# The third-moment sum rule and the spill-out red shift

The root-mean-square energy of the dipole absorption of a confined electron system is fixed by two static quantities: the ground-state density and the confining potential. For electrons held by a uniformly charged sphere, this energy lies below the classical resonance by an amount set by the fraction of the electrons outside the sphere.

## 1. Premises and conventions

We use SI units. There are $N$ nonrelativistic electrons of charge $-e$ and mass $\mu$ in a medium of permittivity $\varepsilon$. With $\kappa=e^2/(4\pi\varepsilon)$, the Hamiltonian is

$$H=\sum_i\frac{\mathbf p_i^2}{2\mu}+\sum_i v(\mathbf r_i)+\sum_{i<l}\frac{\kappa}{|\mathbf r_i-\mathbf r_l|}. \tag{1}$$

Here $v$ is the potential energy of one electron in the external field, meaning the field of everything other than the electrons. With $\mu=m_e$ and $\varepsilon=\varepsilon_0$, Eq. (1) describes electrons in vacuum. With a constant, isotropic effective mass and a single frequency-independent permittivity filling all space, it defines a model of conduction electrons in a semiconductor. Sections 2 to 7 hold for both choices, under three premises.

1. The potential $v$ is local: it multiplies the wave function. Its first derivatives are continuous and its second derivatives are piecewise continuous. There is no magnetic field.
2. The ground state $|0\rangle$, of energy $E_{\mathrm g}$, is bound and nondegenerate. Its density $n(\mathbf r)$ integrates to $N$ and decays fast enough for surface terms at infinity to vanish. The moments used below are finite.
3. The probe is a spatially uniform electric field along $z$, weak enough for linear response. It therefore couples to the operator $D=\sum_i z_i$.

The excited states $|j\rangle$ have excitation energies $W_j>0$, measured from $E_{\mathrm g}$. Sums over $j$ include integrals over the continuum.

## 2. Moments of the absorption spectrum

By Fermi's golden rule, the absorption cross section integrated over the transition $0\to j$ is proportional to the oscillator strength

$$f_j=\frac{2\mu}{\hbar^2}\,W_j\,|\langle j|D|0\rangle|^2 .$$

We define the moment of order $k$ and the energy $E_3$ by

$$m_k=\sum_j W_j^{\,k}\,|\langle j|D|0\rangle|^2,\qquad E_3^2=\frac{m_3}{m_1}=\frac{\sum_j f_jW_j^2}{\sum_j f_j}. \tag{2}$$

The last form shows that $E_3$ is the root-mean-square excitation energy, each transition being weighted by its absorption strength.

Let $\bar W=\sum_j f_jW_j/\sum_j f_j$ be the centroid of the spectrum and $W_{\min}$ the lowest energy that carries strength. The variance of the spectrum is $E_3^2-\bar W^2$ and cannot be negative. A mean cannot lie below the smallest value averaged. Hence

$$W_{\min}\le\bar W\le E_3 . \tag{3}$$

The three energies coincide when all the strength lies at a single energy.

To evaluate the moments without knowing the excited states, we need two identities. For any Hermitian operator $A$, letting $H$ act to the left and to the right gives

$$\langle j|[H,A]|0\rangle=W_j\,\langle j|A|0\rangle . \tag{4}$$

Next, expand the double commutator as $[A,[H,A]]=2AHA-A^2H-HA^2$. Its ground-state expectation value is $2\langle0|A(H-E_{\mathrm g})A|0\rangle$. Inserting the complete set of eigenstates between the factors, we obtain

$$\sum_j W_j\,|\langle j|A|0\rangle|^2=\tfrac12\,\langle0|[A,[H,A]]|0\rangle . \tag{5}$$

The ground state drops out of the sum because its excitation energy is zero. Equation (5) turns a sum over the whole spectrum into one ground-state average.

## 3. The first moment

Set $A=D$. Both potential terms of Eq. (1) are functions of position and commute with $D$. For the kinetic term, $[z,p_z]=i\hbar$ gives $[p_z^2,z]=-2i\hbar p_z$. With the total momentum $P=\sum_i p_{z,i}$,

$$[H,D]=-\frac{i\hbar}{\mu}P . \tag{6}$$

Each electron contributes $i\hbar$ to $[D,P]$, so $[D,P]=i\hbar N$ and $[D,[H,D]]=N\hbar^2/\mu$. Equation (5) then yields

$$m_1=\frac{N\hbar^2}{2\mu}, \tag{7}$$

or $\sum_j f_j=N$. This is the Thomas–Reiche–Kuhn sum rule. The total strength counts the electrons and is independent of the confinement and of the interaction.

## 4. The third moment

Equations (4) and (6) relate the matrix elements of position and momentum:

$$W_j\,\langle j|D|0\rangle=-\frac{i\hbar}{\mu}\langle j|P|0\rangle .$$

Take the squared modulus, multiply by $W_j$ and sum over $j$. The left side becomes $m_3$. The right side has the form of Eq. (5) with $A=P$, so

$$m_3=\frac{\hbar^2}{2\mu^2}\,\langle0|[P,[H,P]]|0\rangle . \tag{8}$$

For any function $U$ of the coordinates, $[U,P]=i\hbar\sum_i\partial U/\partial z_i$. We apply this to the three parts of $H$ in turn.

- **Kinetic energy.** It is built from momenta and commutes with $P$.
- **Electron–electron interaction.** Each pair term depends on the difference $\mathbf r_i-\mathbf r_l$. Its derivatives with respect to $z_i$ and $z_l$ are equal and opposite, so it commutes with $P$. Moving all the electrons together changes none of their separations.
- **External potential.** It is anchored in space, and its derivatives do not cancel.

The external potential is thus the only part that survives:

$$[H,P]=i\hbar\sum_i\partial_z v(\mathbf r_i),\qquad [P,[H,P]]=\hbar^2\sum_i\partial_z^2v(\mathbf r_i). \tag{9}$$

The second relation follows from the first with $[p_z,U]=-i\hbar\,\partial_zU$. The expectation value of a sum of one-electron functions is the integral of that function over the density. Therefore

$$m_3=\frac{\hbar^4}{2\mu^2}K,\qquad K=\int n\,\partial_z^2v\;d^3r . \tag{10}$$

This is the **third-moment sum rule**. Dividing by Eq. (7) gives

$$E_3=\hbar\sqrt{\frac{K}{N\mu}} . \tag{11}$$

The quantity $K$ is a spring constant. If the electron cloud is shifted rigidly by $u$ along $z$, its external energy becomes $\int n(\mathbf r)\,v(\mathbf r+u\hat{\mathbf z})\,d^3r$, whose second derivative at $u=0$ is $K$. So $E_3/\hbar$ is the angular frequency of the total mass $N\mu$ on this spring. The interaction affects $E_3$ through the shape of $n$, with no explicit term of its own.

Now let $v$ be spherically symmetric. A nondegenerate ground state is then unchanged by rotations, up to a phase, and its density is spherical. The integrals of $n\,\partial_x^2v$, $n\,\partial_y^2v$ and $n\,\partial_z^2v$ are equal, and each is one third of their sum:

$$E_3^2=\frac{\hbar^2}{3N\mu}\int n\,\nabla^2v\;d^3r . \tag{12}$$

## 5. The same rule in time-dependent density functional theory

In time-dependent density functional theory (TDDFT), the electrons occupy orbitals that move in the local potential $v+v_{\mathrm{Hxc}}$. The second term is the Hartree plus exchange-correlation potential. It changes with the density, whereas Section 4 used a fixed Hamiltonian. Here we derive the sum rule in the time domain.

**The moments as time derivatives.** At $t=0$, multiply the ground state by $e^{iqD}$, which gives every electron the momentum $\hbar q$. To first order in $q$ the state is $|0\rangle+iqD|0\rangle$. Each excited component then acquires the phase $e^{-iW_jt/\hbar}$ relative to the ground state, and the induced change of $\langle D\rangle$ is

$$\delta D(t)=2q\sum_j|\langle j|D|0\rangle|^2\sin\frac{W_jt}{\hbar}. \tag{13}$$

Differentiating once and three times at $t=0^+$ gives

$$\frac{d\,\delta D}{dt}=\frac{2q}{\hbar}m_1,\qquad \frac{d^3\delta D}{dt^3}=-\frac{2q}{\hbar^3}m_3 . \tag{14}$$

**Premises for TDDFT.** We take a stable Kohn–Sham ground state with real orbitals, and let its response, written in the form of Eq. (13), define the TDDFT energies and strengths. We take the potential to be adiabatic: $v_{\mathrm{Hxc}}$ is the functional derivative of an energy $E_{\mathrm{Hxc}}[n]$ at the instantaneous density. We also require this energy to be unchanged by a rigid shift of the density. The Hartree energy meets this condition because it depends on separations. A local-density functional meets it because it is an integral of a function of $n$ over all space.

**The internal force vanishes.** Differentiating $E_{\mathrm{Hxc}}$ with respect to the shift gives $\int v_{\mathrm{Hxc}}\,\partial_zn\,d^3r=0$. After an integration by parts this reads $\int n\,\partial_zv_{\mathrm{Hxc}}\,d^3r=0$, for any density. Ehrenfest's theorem, summed over the occupied orbitals, therefore reduces to

$$\mu\frac{d^2\delta D}{dt^2}=-\int n(\mathbf r,t)\,\partial_zv\;d^3r . \tag{15}$$

**The initial motion.** Just after the kick the density is unchanged, and the particle current density is $n\hbar q/\mu$ along $z$. Its integral gives $d\,\delta D/dt=N\hbar q/\mu$, and Eq. (14) returns Eq. (7). The continuity equation gives $\partial_tn=-(\hbar q/\mu)\,\partial_zn$. Differentiate Eq. (15) in time, insert this rate and integrate by parts:

$$\mu\frac{d^3\delta D}{dt^3}=\frac{\hbar q}{\mu}\int\partial_zn\;\partial_zv\;d^3r=-\frac{\hbar q}{\mu}K .$$

Comparison with Eq. (14) gives $m_3=\hbar^4K/(2\mu^2)$, which is Eq. (10). Adiabatic TDDFT thus obeys the same sum rule, with $n$ its own self-consistent ground-state density. The potential to be differentiated in Eq. (12) is the external one, without $v_{\mathrm{Hxc}}$.

## 6. Spherical jellium

In the jellium model, $Z$ positive charges $+e$ are smeared uniformly over a sphere of radius $R$. They represent the ion cores of a metal cluster or, in the semiconductor model, ionized donors. Their number density $n_+$ defines the Wigner–Seitz radius $r_s$:

$$n_+=\frac{3}{4\pi r_s^3},\qquad R=r_sZ^{1/3}.$$

The net charge is $(Z-N)e$, and $Z$ need not equal $N$. Gauss's law gives the potential energy of an electron, with its zero at infinity:

$$v(r)=\begin{cases}-\dfrac{Z\kappa}{2R}\left(3-\dfrac{r^2}{R^2}\right), & r\le R,\\[2ex] -\dfrac{Z\kappa}{r}, & r>R.\end{cases} \tag{16}$$

Both $v$ and its slope are continuous at $R$, so the Laplacian contains no delta function at the surface. Using $\nabla^2v=r^{-2}\,d(r^2v')/dr$, where the prime denotes $d/dr$, we find

$$\nabla^2v=\begin{cases}3\mu\omega_{\mathrm M}^2, & r<R,\\ 0, & r>R,\end{cases}\qquad \omega_{\mathrm M}^2=\frac{Z\kappa}{\mu R^3}=\frac{\kappa}{\mu r_s^3}=\frac{n_+e^2}{3\varepsilon\mu}. \tag{17}$$

This defines the Mie frequency $\omega_{\mathrm M}$. It equals $\omega_p/\sqrt3$, where $\omega_p^2=n_+e^2/(\varepsilon\mu)$ is the squared plasma frequency at the background density. At fixed $r_s$ it depends neither on the size of the sphere nor on the number of electrons.

Define the **spill-out** as the number of electrons outside the background:

$$\Delta N=\int_R^\infty4\pi r^2\,n(r)\,dr .$$

By Eq. (17), the integral in Eq. (12) is $3\mu\omega_{\mathrm M}^2$ times the number of electrons inside, which is $N-\Delta N$. The result is

$$\boxed{E_3=\hbar\omega_{\mathrm M}\sqrt{1-\frac{\Delta N}{N}}} \tag{18}$$

The spring constant is $K=\mu\omega_{\mathrm M}^2(N-\Delta N)$, while the mass is $N\mu$. Every electron adds to the mass, but an electron outside the sphere sits where the direction-averaged curvature of $v$ is zero and adds nothing to the spring constant. Any spill-out therefore lowers $E_3$ below $\hbar\omega_{\mathrm M}$. By Eq. (3), the centroid of the absorption is shifted to the red by at least as much.

**The unshifted limit.** Suppose that the inner parabola of Eq. (16) continued to infinity. Equation (9) would become $[H,P]=i\hbar\mu\omega_{\mathrm M}^2D$, and with Eq. (6) this gives $[H,[H,D]]=\hbar^2\omega_{\mathrm M}^2D$. Taking the matrix element between $\langle j|$ and $|0\rangle$,

$$\left(W_j^2-\hbar^2\omega_{\mathrm M}^2\right)\langle j|D|0\rangle=0 .$$

All the strength would then lie at $\hbar\omega_{\mathrm M}$, whatever the strength of the interaction. In the jellium sphere, both the red shift and any spread of the spectrum thus come from the departure of $v$ from the parabola at $r>R$.

## 7. Dependence on size

Equation (18) becomes a scaling law once we add a premise about the surface. Consider spheres of equal $r_s$, and assume that the density outside them has one common profile,

$$n(R+s)=n_+\,\eta(s),\qquad s>0,$$

with $\eta$ independent of $R$ and with finite integrals $d_k=\int_0^\infty s^k\eta(s)\,ds$ for $k=0,1,2$. Expanding $(R+s)^2$ in the definition of the spill-out gives

$$\Delta N=4\pi n_+\left(R^2d_0+2Rd_1+d_2\right). \tag{19}$$

For neutral spheres, $N=Z=4\pi n_+R^3/3$, so

$$\frac{\Delta N}{N}=\frac{3d_0}{R}+\frac{6d_1}{R^2}+\frac{3d_2}{R^3}.$$

Insert $R=r_sN^{1/3}$ and use $\sqrt{1-y}=1-y/2+O(y^2)$ in Eq. (18). The relative red shift is

$$\delta\equiv1-\frac{E_3}{\hbar\omega_{\mathrm M}}=\frac{3d_0}{2r_s}\,N^{-1/3}+O\!\left(N^{-2/3}\right). \tag{20}$$

The exponent expresses a surface-to-volume ratio: the spill-out grows as $R^2$ at leading order, and the electron number grows as $R^3$.

## 8. Numerical illustration: $\mathrm{Na}_{21}^+$ and $\mathrm{Na}_{19}^-$

**The model.** We represent each sodium atom by one background charge and one electron, and set $\mu=m_e$ and $\varepsilon=\varepsilon_0$. The cation has $Z=21$, the anion has $Z=19$, and both have $N=20$. For both we take an assumed Wigner–Seitz radius of 4 Bohr radii, or 0.212 nm, the Bohr radius being $a_0=\hbar^2/(m_e\kappa)$. Equation (17) then gives the same Mie energy for the two clusters, 3.401 eV.

In place of the self-consistent density we assume a trial density built from harmonic-oscillator orbitals of length $b$. We fix $b$ by minimizing the Kohn–Sham energy with local exchange and no correlation term. All the numbers below belong to this model.

**The density.** Twenty electrons fill the oscillator shells with $0$, $1$ and $2$ quanta, which hold $2$, $6$ and $12$ electrons. Let $x=r/b$. The squared orbitals of these shells sum to $e^{-x^2}/(\pi^{3/2}b^3)$ times $1$, $2x^2$ and $2x^4-2x^2+\tfrac32$, respectively. Adding them and doubling for spin gives

$$n=\frac{\rho(x)}{b^3},\qquad \rho(x)=\frac{(5+4x^4)\,e^{-x^2}}{\pi^{3/2}} .$$

The number of electrons between $x$ and $x+dx$ is $g(x)\,dx$, with $g=4\pi x^2\rho$. Repeated integration by parts gives the number beyond $x=X$:

$$S(X)=\int_X^\infty g\,dx=20\,\mathrm{erfc}\,X+\frac{4e^{-X^2}}{\sqrt\pi}\left(2X^5+5X^3+10X\right). \tag{21}$$

The spill-out is $\Delta N=S(X)$ at $X=R/b$.

**The energy.** By the virial theorem, an oscillator orbital with $\nu$ quanta has the kinetic energy $(\nu+\tfrac32)\hbar^2/(2m_eb^2)$. The twenty electrons together have $30\hbar^2/(m_eb^2)$.

The Hartree energy follows from assembling the cloud shell by shell, each new shell being repelled by the $20-S(x)$ electrons inside it. It equals $C_{\mathrm H}\kappa/b$. Dirac's local exchange energy, $-\tfrac34(3/\pi)^{1/3}\kappa\int n^{4/3}d^3r$, equals $-C_{\mathrm x}\kappa/b$. The two coefficients are

$$C_{\mathrm H}=\int_0^\infty\frac{g\,(20-S)}{x}\,dx,\qquad C_{\mathrm x}=\frac34\left(\frac3\pi\right)^{1/3}\int_0^\infty4\pi x^2\rho^{4/3}\,dx ,$$

with the values 109.34 and 10.24, respectively. The trial energy is

$$E_{\mathrm{tr}}(b)=\frac{30\hbar^2}{m_eb^2}+\frac{(C_{\mathrm H}-C_{\mathrm x})\,\kappa}{b}+\int_0^\infty g(x)\,v(bx)\,dx .$$

**The minimum.** By Eq. (16), the slope $v'$ is $Z\kappa r/R^3$ inside the sphere and $Z\kappa/r^2$ outside. Differentiating under the integral therefore gives

$$\frac{dE_{\mathrm{tr}}}{db}=\frac{\kappa}{b^2}\left[Z\,G(X)-C_{\mathrm H}+C_{\mathrm x}-\frac{60\,a_0X}{R}\right], \tag{22}$$

where

$$G(X)=\frac1{X^3}\int_0^Xx^2g\,dx+\int_X^\infty\frac gx\,dx=\frac{60\,\mathrm{erf}\,X}{X^3}-\frac{4e^{-X^2}}{\sqrt\pi}\left(3X^2+\frac{27}{2}+\frac{30}{X^2}\right).$$

The derivative $dG/dX=-3X^{-4}\int_0^Xx^2g\,dx$ is negative, so the bracket in Eq. (22) decreases steadily with $X$. For both clusters it is positive as $X\to0$, where $G\to26/\sqrt\pi$, and it is negative at large $X$. It therefore has a single zero. The energy falls with $b$ at small $b$ and rises at large $b$, so this zero is the minimum.

**Results.** Solving for that zero and inserting it into Eqs. (21) and (18) gives the following values.

| Quantity | $\mathrm{Na}_{21}^+$ model | $\mathrm{Na}_{19}^-$ model |
|---|---|---|
| Background charges $Z$ | 21 | 19 |
| Electrons $N$ | 20 | 20 |
| Radius $R$ (nm) | 0.584 | 0.565 |
| Oscillator length $b$ (nm) | 0.272 | 0.276 |
| $X=R/b$ | 2.149 | 2.049 |
| Spill-out $\Delta N$ | 3.67 | 4.68 |
| Fraction $\Delta N/N$ | 0.183 | 0.234 |
| $E_3$ (eV) | 3.074 | 2.977 |
| Red shift $\delta$ (%) | 9.6 | 12.5 |

The two clusters share $N$, $m_1$ and $\omega_{\mathrm M}$, so the whole difference in $E_3$ comes from the spill-out. A tail profile common to both would, by Eq. (19), put more electrons outside the larger sphere, which is the cation. The model gives the opposite order, so its tail profile changes from one cluster to the other, an effect that the premise of Eq. (20) excludes.

The anion holds its twenty electrons with two fewer positive charges. Its background sphere is smaller and its electron cloud is wider, and both changes lower $X$ and raise the spill-out. It has 1.01 more electrons outside its background than the cation, and its root-mean-square absorption energy is lower by 96 meV.

As the background charge $Z$ grows, with $N$ held at 20 and $r_s$ at 4 Bohr radii, the spill-out falls and $E_3$ of Eq. (18) rises toward the Mie energy of 3.401 eV, always staying below it. The figure shows this rise with $b$ chosen to minimize the trial energy at each $Z$, and with $b$ fixed at the anion's value of 0.276 nm. The growth of the sphere alone gives most of the rise, and the contraction of the electron cloud supplies the rest.

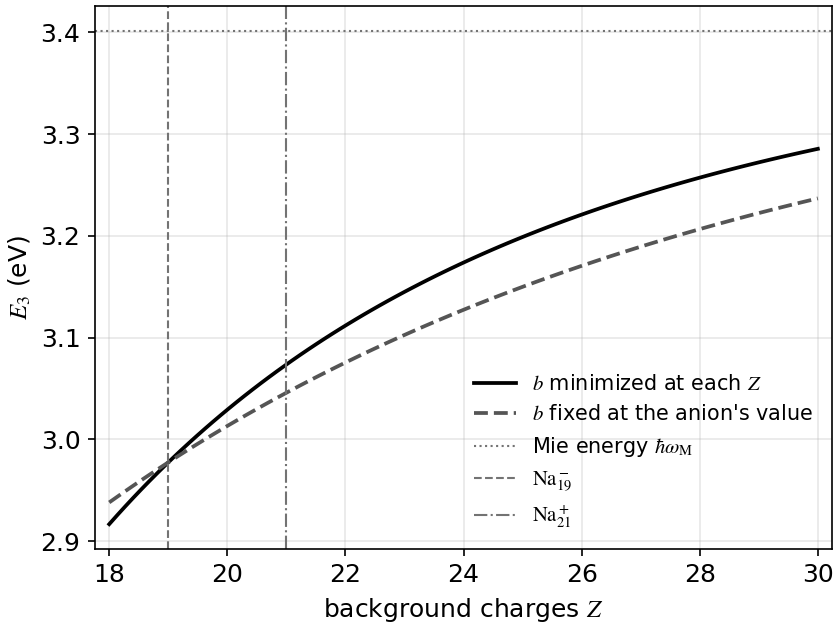

